Problem

Tetraethoxysilane, Si(OC₂H₅)₄, adsorbs from the gas onto a flat chromium mask film. An electron beam irradiates a disk of radius a uniformly and dissociates the adsorbed molecules there. Fresh molecules reach the disk from the gas and by surface diffusion from the dark area around it.

(a) Set up the steady balance of the coverage n, the number of intact adsorbed molecules per area.
(b) Solve it and find the coverage at the beam centre.
(c) Derive the limits of small and large disks and the share of diffusion in the supply of the centre.
(d) Confirm the result by an independent integral relation.
(e) Evaluate the result for a model of the mask film.

Premises and conventions

1. The state is steady and depends on the distance r from the beam axis alone. The electron flux (electrons per area and time) is f for r < a and zero for r > a.

2. The gas is ideal, with uniform pressure P and temperature T. Molecules of mass m strike the surface with the flux J = P/√(2πmk_BT). They stick with probability s on free sites, and N is the number of sites per area. The adsorption rate per area is therefore sJ(1 − n/N), which is linear in n.

3. Molecules desorb at the rate n/τ per area. Electrons dissociate them at the rate σfn, where σ is the effective cross-section per incident electron. Fragments no longer count in n and occupy no adsorption sites.

4. Intact molecules diffuse with Fick's flux −D dn/dr. The values of D, s, N and τ are the same inside and outside the disk and constant in time.

5. The coverage is continuous at r = a and bounded everywhere.

Subscript i denotes beam-on conditions (inside the disk), subscript o beam-off conditions (outside). I₀, I₁, K₀ and K₁ are the modified Bessel functions of the first and second kind, of orders 0 and 1. A prime denotes the derivative with respect to r, unless another variable is named.

Solution (a): the balance

Consider the ring between r and r + dr. The number of molecules entering through its inner edge per time is −2πrDn′(r). The number leaving through its outer edge is the same expression taken at r + dr. The net gain by diffusion is thus 2πD (rn′)′ dr. Division by the ring area 2πr dr gives the gain per area, D(rn′)′/r.

In the steady state this gain, adsorption and the losses add to zero:

D(rn′)′/r + sJ(1 − n/N) − n/τ − σfn = 0 for r < a,

and the same equation without the term σfn holds for r > a. Collect the terms proportional to n by defining the rates

kₑ = σf,
kₒ = sJ/N + 1/τ,
kᵢ = kₒ + kₑ.

The balance becomes

D(rn′)′/r + sJ − kn = 0,  (1)

with k = kᵢ inside and k = kₒ outside.

A uniform coverage has no diffusion term. Equation (1) then gives the two uniform coverages

nᵢ = sJ/kᵢ,  nₒ = sJ/kₒ.

Define also the diffusion lengths

Lᵢ = √(D/kᵢ),  Lₒ = √(D/kₒ).

Dividing (1) by k yields

Lᵢ²(rn′)′/r = n − nᵢ for r < a,  (2)
Lₒ²(rn′)′/r = n − nₒ for r > a.  (3)

The four quantities are linked. Since sJ and D are common to both regions, nᵢ/nₒ = kₒ/kᵢ = Lᵢ²/Lₒ². For kₑ > 0 this ratio is below 1, so nᵢ < nₒ and Lᵢ < Lₒ.

Solution (b): the coverage

Step 1. General solutions. Inside the disk put v = n − nᵢ and x = r/Lᵢ. Equation (2) becomes

d²v/dx² + (1/x) dv/dx − v = 0.

This is the modified Bessel equation of order zero, with the independent solutions I₀(x) and K₀(x). Equation (3) gives the same equation for n − nₒ with x = r/Lₒ.

Step 2. Selection of the bounded solutions. As x → 0, K₀(x) grows without bound while I₀(x) → 1. The solution inside therefore contains I₀ alone. As x → ∞, I₀(x) grows without bound while K₀(x) → 0. The solution outside therefore contains K₀ alone. With two constants A and B,

n(r) = nᵢ + A I₀(r/Lᵢ) for r < a,  (4)
n(r) = nₒ − B K₀(r/Lₒ) for r > a.  (5)

Step 3. Conditions at the edge. Continuity of n at r = a requires

A I₀(a/Lᵢ) + B K₀(a/Lₒ) = nₒ − nᵢ.  (6)

For the slope, multiply (1) by r and integrate from a − ε to a + ε:

D[rn′] between a − ε and a + ε = ∫ (kn − sJ) r dr.

The integrand on the right is bounded, although k jumps at r = a. The integral hence vanishes as ε → 0, and rDn′ is continuous. Because D is the same on both sides, n′ is continuous too.

The derivatives follow from dI₀/dx = I₁ and dK₀/dx = −K₁. Inside, n′(a) = (A/Lᵢ) I₁(a/Lᵢ). Outside, the two minus signs combine to n′(a) = (B/Lₒ) K₁(a/Lₒ). Equating them gives

B = A (Lₒ/Lᵢ) I₁(a/Lᵢ)/K₁(a/Lₒ).  (7)

Step 4. Elimination of B. Insert (7) into (6):

A [I₀(a/Lᵢ) + (Lₒ/Lᵢ) I₁(a/Lᵢ) K₀(a/Lₒ)/K₁(a/Lₒ)] = nₒ − nᵢ.

Call the bracket S. All functions in it are positive for positive arguments, so S > 0 and A = (nₒ − nᵢ)/S is determined uniquely.

Step 5. Centre. Since I₀(0) = 1, equation (4) gives n(0) = nᵢ + A. The required result is

n(0) = nᵢ + (nₒ − nᵢ)/S,
S = I₀(a/Lᵢ) + (Lₒ/Lᵢ) I₁(a/Lᵢ) K₀(a/Lₒ)/K₁(a/Lₒ).  (8)

Solution (c): limits and supply

Bounds. The series I₀(x) = 1 + x²/4 + … has positive terms, so I₀(x) > 1 for x > 0. The second term of S is positive. Hence S > 1, and for kₑ > 0 the centre coverage satisfies nᵢ < n(0) < nₒ.

Small disk. Let a → 0 at fixed rates and fixed D. Then I₀(a/Lᵢ) → 1 and I₁(a/Lᵢ) → 0. For small x, K₀(x) grows as −ln x and K₁(x) as 1/x, so K₀/K₁ → 0. Therefore S → 1 and n(0) → nₒ: diffusion keeps the centre at the beam-off coverage.

Large disk. Let a → ∞ at fixed rates and fixed D. Then S > I₀(a/Lᵢ) → ∞ and n(0) → nᵢ: the centre is supplied by the gas alone. The same limit is reached for D → 0 at fixed a, because a/Lᵢ → ∞ there as well.

Supply of the centre. By (2), the diffusive gain per area at r = 0 equals

D(rn′)′/r = kᵢ[n(0) − nᵢ].

The net gain from the gas, adsorption minus desorption, is sJ − kₒn(0) = kₒ[nₒ − n(0)]. Their sum must equal the dissociation rate:

kₑn(0) = kᵢ[n(0) − nᵢ] + kₒ[nₒ − n(0)].  (9)

This is an identity, since kᵢnᵢ = kₒnₒ = sJ and kᵢ − kₒ = kₑ. The share of dissociated molecules at the centre that diffusion replaces is accordingly

φ = kᵢ[n(0) − nᵢ]/[kₑn(0)].  (10)

Solution (d): independent integral relation

Let w = nₒ − n be the depletion. With sJ = kₒnₒ, equation (1) turns into

D(rw′)′/r − kₒw = −kₑn for r < a,  (11)

and into the same equation with zero on the right for r > a.

Take G(r) = K₀(r/Lₒ), which obeys (rG′)′/r = G/Lₒ² = kₒG/D for r > 0. Multiply (11) by rG/D, multiply the equation for G by rw, and subtract. The terms with kₒ cancel, and inside the disk

[r(Gw′ − wG′)]′ = −(kₑ/D) r G n.  (12)

Now integrate (12) from r = 0 to r = a. The two ends are found as follows.

Upper end. For r > a, (5) gives w = BG, so Gw′ − wG′ = 0. As w and w′ are continuous at r = a, the bracket in (12) vanishes there.

Lower end. By (4), w′ is proportional to I₁(r/Lᵢ), which vanishes linearly in r, so rGw′ → 0. Further, rG′ = −(r/Lₒ) K₁(r/Lₒ) → −1, because xK₁(x) → 1 as x → 0. The bracket therefore tends to w(0).

The integral of the left side is 0 − w(0), and thus

nₒ − n(0) = (kₑ/D) ∫₀ᵃ K₀(r/Lₒ) n(r) r dr.  (13)

When n(r) = nᵢ + A I₀(r/Lᵢ) is inserted, (13) is a linear equation for A. The left side falls with A and the right side rises with A, so a single value of A satisfies it. Part (e) tests the value from (8) in this way.

Weak-beam check. Let kₑ → 0 with the other parameters fixed. To first order in kₑ, n(r) under the integral may be replaced by nₒ. The equation for G gives rG = Lₒ²(rG′)′, so with y = a/Lₒ

∫₀ᵃ K₀(r/Lₒ) r dr = Lₒ²[1 − yK₁(y)].

Since Lₒ²/D = 1/kₒ, relation (13) becomes

nₒ − n(0) = (kₑ/kₒ) nₒ [1 − yK₁(y)] to first order in kₑ.

Formula (8) must give the same. It states nₒ − n(0) = (nₒ − nᵢ)(1 − 1/S), where nₒ − nᵢ = nₒkₑ/kᵢ is already of first order. In the remaining factors set kᵢ = kₒ and Lᵢ = Lₒ. The Wronskian relation I₀(y)K₁(y) + I₁(y)K₀(y) = 1/y then yields

S = [I₀(y)K₁(y) + I₁(y)K₀(y)]/K₁(y) = 1/[yK₁(y)].

Hence 1 − 1/S = 1 − yK₁(y), and the two first-order results agree.

Solution (e): numerical illustration

The given conditions are:

Temperature T = 300 K
Local precursor pressure P = 0.1 Pa
Molecular mass m = 208.33 amu
Beam radius a = 50 nm
Current density in the disk j = 1.2 A/cm²

The chromium film enters through five parameters, for which model values are assumed:

Assumed sticking probability on free sites s = 1
Assumed site density N = 2 nm⁻²
Assumed residence time τ = 1 ms
Assumed diffusion coefficient D = 10⁷ nm²/s
Assumed dissociation cross-section σ = 0.1 nm²

The numbers below are therefore results of this model.

Fluxes. The gas flux is J = P/√(2πmk_BT) = 1050 nm⁻² s⁻¹. With the elementary charge e, the electron flux is f = j/e = 7.49 × 10⁴ nm⁻² s⁻¹.

Rates.
kₒ = sJ/N + 1/τ = 1530 s⁻¹
kₑ = σf = 7490 s⁻¹
kᵢ = kₒ + kₑ = 9020 s⁻¹

Uniform coverages.
nₒ = sJ/kₒ = 0.690 nm⁻²
nᵢ = sJ/kᵢ = 0.117 nm⁻²

Diffusion lengths.
Lₒ = √(D/kₒ) = 80.9 nm, so a/Lₒ = 0.618
Lᵢ = √(D/kᵢ) = 33.3 nm, so a/Lᵢ = 1.50

Bessel functions.
I₀(a/Lᵢ) = 1.65
I₁(a/Lᵢ) = 0.983
K₀(a/Lₒ) = 0.755
K₁(a/Lₒ) = 1.25

The second term of S is (Lₒ/Lᵢ) I₁K₀/K₁ = 1.44, and S = 3.09.

Centre coverage. Equation (8) gives

n(0) = nᵢ + (nₒ − nᵢ)/S = 0.303 nm⁻².

This is 2.59 times the value nᵢ that the centre would have without diffusion, and 0.438 times the beam-off value nₒ.

How small must the disk be for diffusion to keep its centre covered? The plot shows n(0) from (8) against the beam radius a, with the current density held at 1.2 A/cm² and all other parameters as above. The coverage falls from nₒ for small disks to nᵢ for large ones, and it is about midway between them where a equals the inner diffusion length Lᵢ = 33.3 nm.

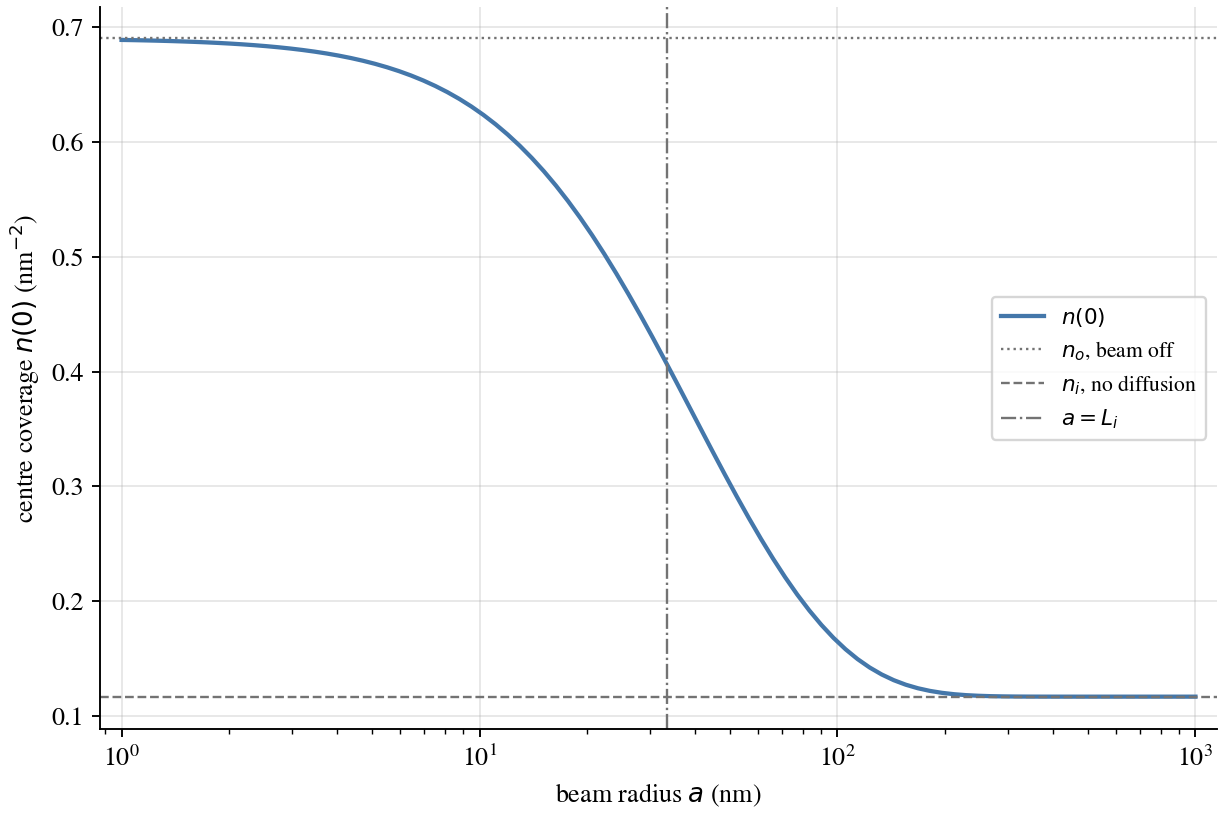

Profile. Equations (4), (5) and (7) give the coverage at other distances:

r = 0: n = 0.303 nm⁻²
r = a/2: n = 0.330 nm⁻²
r = a: n = 0.423 nm⁻²
r = 2a: n = 0.583 nm⁻²

Supply. The dissociation rate at the centre is kₑn(0) = 2270 nm⁻² s⁻¹. Diffusion contributes kᵢ[n(0) − nᵢ] = 1670 nm⁻² s⁻¹, and net uptake from the gas contributes kₒ[nₒ − n(0)] = 592 nm⁻² s⁻¹. By (10), the diffusive share is φ = 0.739.

Check by (13). The left side is nₒ − n(0) = 0.38769 nm⁻². Numerical integration of the right side, with the profile (4), gives 0.38769 nm⁻². The agreement confirms A, and with it the centre coverage of 0.303 nm⁻² for this model of tetraethoxysilane on the mask film.